**The statement.** Oxygen fills the gap between two parallel, non-adsorbing wafers of radius $R$. At $t=0$ the annulus around the wafer stack is suddenly cleared with nitrogen and stays clear. Let $F(t)$ be the gap-averaged oxygen content divided by its value at $t=0$. At late times

$$F(t)\simeq \frac{4}{j_1^2}\,e^{-t/\tau},\qquad \tau=\frac{R^2}{j_1^2D},$$

where $D$ is the oxygen–nitrogen diffusion coefficient and $j_1$ is the first positive zero of the Bessel function $J_0$. Numerically $j_1^2=$ 5.783 and $4/j_1^2=$ 0.692. The law is independent of wafer spacing, denoted $h$ below. The comments explain the phrases and conditions of this statement and then rebuild it with two modes.

**On "diffusion coefficient": why a linear equation holds at any oxygen content.** The premises are an ideal gas at uniform temperature and pressure, a $D$ that depends on neither composition nor spacing, and no imposed flow in the gap. The total molar density $n$ is then constant. With $y$ the oxygen mole fraction, the oxygen flux is

$$\mathbf N_{\rm O}=-nD\nabla y+y\,(\mathbf N_{\rm O}+\mathbf N_{\rm N}).$$

Adding the two species balances gives $\nabla\cdot(\mathbf N_{\rm O}+\mathbf N_{\rm N})=0$. Apply this to a cylinder of radius $r<R$ that spans the gap. Nothing crosses the wafers, so the total flow through the curved side is zero. For a radial profile that is uniform across the gap, the total flux itself therefore vanishes: each outgoing oxygen molecule is replaced by an incoming nitrogen molecule. The second term drops out without any assumption that oxygen is dilute, and

$$\frac{\partial y}{\partial t}=\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial y}{\partial r}\right).$$

**On "suddenly cleared": the edge condition.** Clearing means $y(R,t)=0$ for $t>0$. The initial condition is $y=y_0$ for $r<R$. Both conditions and the equation are linear, so $y_0$ cancels from $F$.

**On "independent of wafer spacing": where $h$ goes.** The wafer faces are impermeable, so $\partial y/\partial z=0$ there. The initial and edge conditions do not depend on $z$ either. A solution $y(r,t)$ of the radial problem thus satisfies every condition of the three-dimensional one, and uniqueness makes it the solution. The stored oxygen is proportional to $h$, and so is the open area at the edge. Doubling the spacing doubles the amount that must leave and doubles the rate at which it leaves.

**On "non-adsorbing": what the word protects.** Suppose each face held $\ell n y$ moles of oxygen per area, in local equilibrium with the gas and immobile along the face. Here $\ell$ is a constant length, and $y$ is taken as uniform across the gap. Suppose also that a nitrogen molecule takes each site that an oxygen molecule vacates. The net flow through the faces is then zero, so the total flux in the gap vanishes as before. The oxygen balance per wafer area would become

$$(h+2\ell)\frac{\partial y}{\partial t}=hD\,\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial y}{\partial r}\right).$$

The time constant would be multiplied by $1+2\ell/h$, and the spacing would return. Setting $\ell=0$ removes it.

**On the prefactor: why it is $4/j_1^2$.** Use $\rho=r/R$ and $s=Dt/R^2$. The modes $J_0(j_n\rho)e^{-j_n^2s}$ satisfy the equation and vanish at the edge when $J_0(j_n)=0$. Two integrals are needed:

$$\int_0^1\rho J_0(j_n\rho)\,d\rho=\frac{J_1(j_n)}{j_n},\qquad \int_0^1\rho J_0^2(j_n\rho)\,d\rho=\frac{J_1^2(j_n)}2 .$$

Their quotient is the coefficient of mode $n$ in the expansion of the initial value 1, namely $2/[j_nJ_1(j_n)]$. The average of $J_0(j_n\rho)$ over the disk is $2J_1(j_n)/j_n$. In the product $J_1$ cancels:

$$F=\sum_{n=1}^{\infty}a_ne^{-j_n^2s},\qquad a_n=\frac4{j_n^2}.$$

**On "late": how late.** Completeness of the modes gives $\sum_n a_n=1$ at $s=0$. Every term beyond the first decays at least as fast as $e^{-j_2^2s}$. The ratio of all later terms to the first is therefore at most

$$\frac{1-a_1}{a_1}\,e^{-(j_2^2-j_1^2)s}.$$

At $t=\tau$ this bound equals 0.00624. The prefactor lies below 1 because the faster modes carry the remaining share $1-a_1$ of the initial oxygen.

The decay of the later terms shows when the full mode sum and its first term are plotted against $t/\tau$, on a logarithmic time axis; in this variable the curves are the same for every $R$, $D$ and $h$. At early times the first term stays close to its prefactor 0.692, well below the sum. The gap closes as the faster modes die out, and by $t=\tau$ the two curves can no longer be told apart.

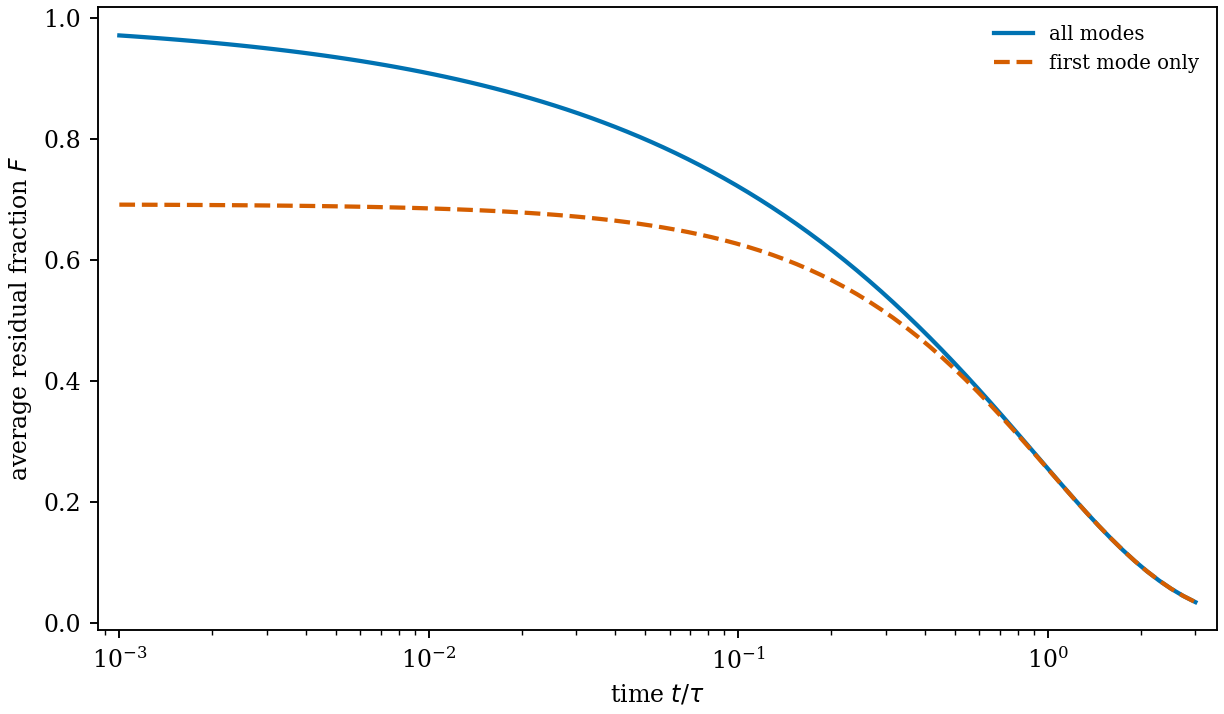

**On "gap-averaged": the wafer centre is worse.** At $\rho=0$ the first mode has amplitude $2/[j_1J_1(j_1)]=$ 1.60, instead of $a_1$. At late times the centre holds 2.32 times the average mole fraction. It reaches a given late-time fraction of $y_0$ later than the average does, by $\tau\ln\{j_1/[2J_1(j_1)]\}$.

**The smallest model: why two functions.** One trial function gives one exponential at all times, so it cannot distinguish early from late. Two functions supply a slow mode and a fast mode. Put $x=\rho^2$. The average over the disk becomes $\int_0^1(\cdot)\,dx$, and the diffusion equation for $u=y/y_0$ becomes

$$\frac{\partial u}{\partial s}=4\frac{\partial}{\partial x}\left(x\frac{\partial u}{\partial x}\right).$$

Take $u=q_1(s)\phi_1+q_2(s)\phi_2$ with

$$\phi_1=1-x,\qquad \phi_2=x(1-x).$$

Both vanish at the edge. Multiply the equation by $\phi_i$ and integrate by parts. The boundary terms vanish, at $x=0$ through the factor $x$ and at $x=1$ through $\phi_i$. What remains is $M\dot q=-Kq$, where the dot means $d/ds$ and

$$M_{ik}=\int_0^1\phi_i\phi_k\,dx,\qquad K_{ik}=4\int_0^1x\,\phi_i'\phi_k'\,dx,$$

$$M=\begin{pmatrix}1/3&1/12\\1/12&1/30\end{pmatrix},\qquad K=\begin{pmatrix}2&2/3\\2/3&2/3\end{pmatrix}.$$

**The spacing in the model.** In dimensional form the storage matrix is $\pi R^2hM$ and the transport matrix is $\pi hDK$. The common factor $h$ cancels exactly, and the decay rates are $\lambda D/R^2$, with $\lambda$ an eigenvalue of $K$ relative to $M$.

**The two rates.** Write $\lambda=8\mu$. Then

$$\det(K-8\mu M)=\frac4{45}\,(3\mu^2-16\mu+10)=0,$$

so that

$$\lambda_{1,2}=\frac83\left(8\mp\sqrt{34}\right).$$

**The two prefactors.** The averages of the trial functions form the vector $b=(1/2,\,1/6)^{T}$. The least-squares fit of the initial value 1 obeys $Mq(0)=b$, and the residual fraction is $F_2=b^Tq$. Expansion in the modes gives $F_2=A_1e^{-\lambda_1s}+A_2e^{-\lambda_2s}$, and two sums fix the amplitudes:

$$A_1+A_2=b^TM^{-1}b=\frac89,\qquad \frac{A_1}{\lambda_1}+\frac{A_2}{\lambda_2}=b^TK^{-1}b=\frac18.$$

The first is $F_2$ at $s=0$. The second is $\int_0^\infty F_2\,ds$. Solving them,

$$A_1=\frac{\lambda_1(\lambda_2/8-8/9)}{\lambda_2-\lambda_1}=\frac49+\frac{13}{9\sqrt{34}},\qquad A_2=\frac49-\frac{13}{9\sqrt{34}}.$$

The initial sum is $8/9$ and not 1 because both trial functions vanish at the edge, while the initial profile does not.

**Model against general statement.**

| Quantity | Two functions | Full diffusion problem |
|---|---:|---:|
| Slow rate, in units of $D/R^2$ | 5.7841 | 5.7832 |
| Slow prefactor | 0.6922 | 0.6917 |
| Next rate, in units of $D/R^2$ | 36.88 | 30.47 |
| Next prefactor | 0.197 | 0.131 |
| Sum of all prefactors | 8/9 | 1 |
| $\int_0^\infty F\,ds$ | 1/8 | 1/8 |
| Dependence on $h$ | none | none |

The model's slow rate exceeds the full one by 0.016 %. The sign follows from the variational principle: $j_1^2$ is the minimum of $4\int_0^1xu'^2dx\,/\int_0^1u^2dx$ over functions that vanish at $x=1$, and the model searches a smaller set. The form of the late-time law is thus exact in the model, while its two coefficients are close to the full ones. Since $\lambda_1>j_1^2$, the ratio of the two tails still tends to zero as $t\to\infty$.

**Why one entry agrees exactly.** Let $w(x)=\int_0^\infty u\,ds$. Integrating the diffusion equation over all $s$ gives $-4(xw')'=1$ with $w(1)=0$. The solution regular at the centre is $w=(1-x)/4=\phi_1/4$, which lies in the trial set. Its average is $1/8$. Because $1-F$ is the fraction that has left by time $t$, the mean escape time is $\int_0^\infty F\,dt=R^2/(8D)$, in the model and in the full problem alike.

**Numbers for a 300 mm wafer.** Let oxygen be purged by nitrogen at atmospheric pressure, with an assumed diffusion coefficient $D=$ 0.2 cm²/s. The times below are those of this model gas.

| Quantity | Two functions | Full diffusion problem |
|---|---:|---:|
| Late time constant | 194.50 s | 194.53 s |
| Time to an average residual fraction of 0.001 | 1272.0 s | 1272.0 s |
| Mean escape time | 140.6 s | 140.6 s |

The second row uses the slow exponential alone, for instance $t=\tau\ln(a_1/F)$ in the last column. At that time the bound on the later terms, relative to the first, is 3.4 × 10⁻¹³, so the single exponential is justified there. The wafer centre reaches the same fraction 163 s after the average does.

**What the formula says about changing the stack.** Under the stated premises, a wider wafer pitch leaves every time in the table unchanged. A larger wafer lengthens them all as $R^2$, and a larger $D$ shortens them as $1/D$. Lowering the target fraction by a further factor $g$ in the late regime adds $\tau\ln g$ to the purge time.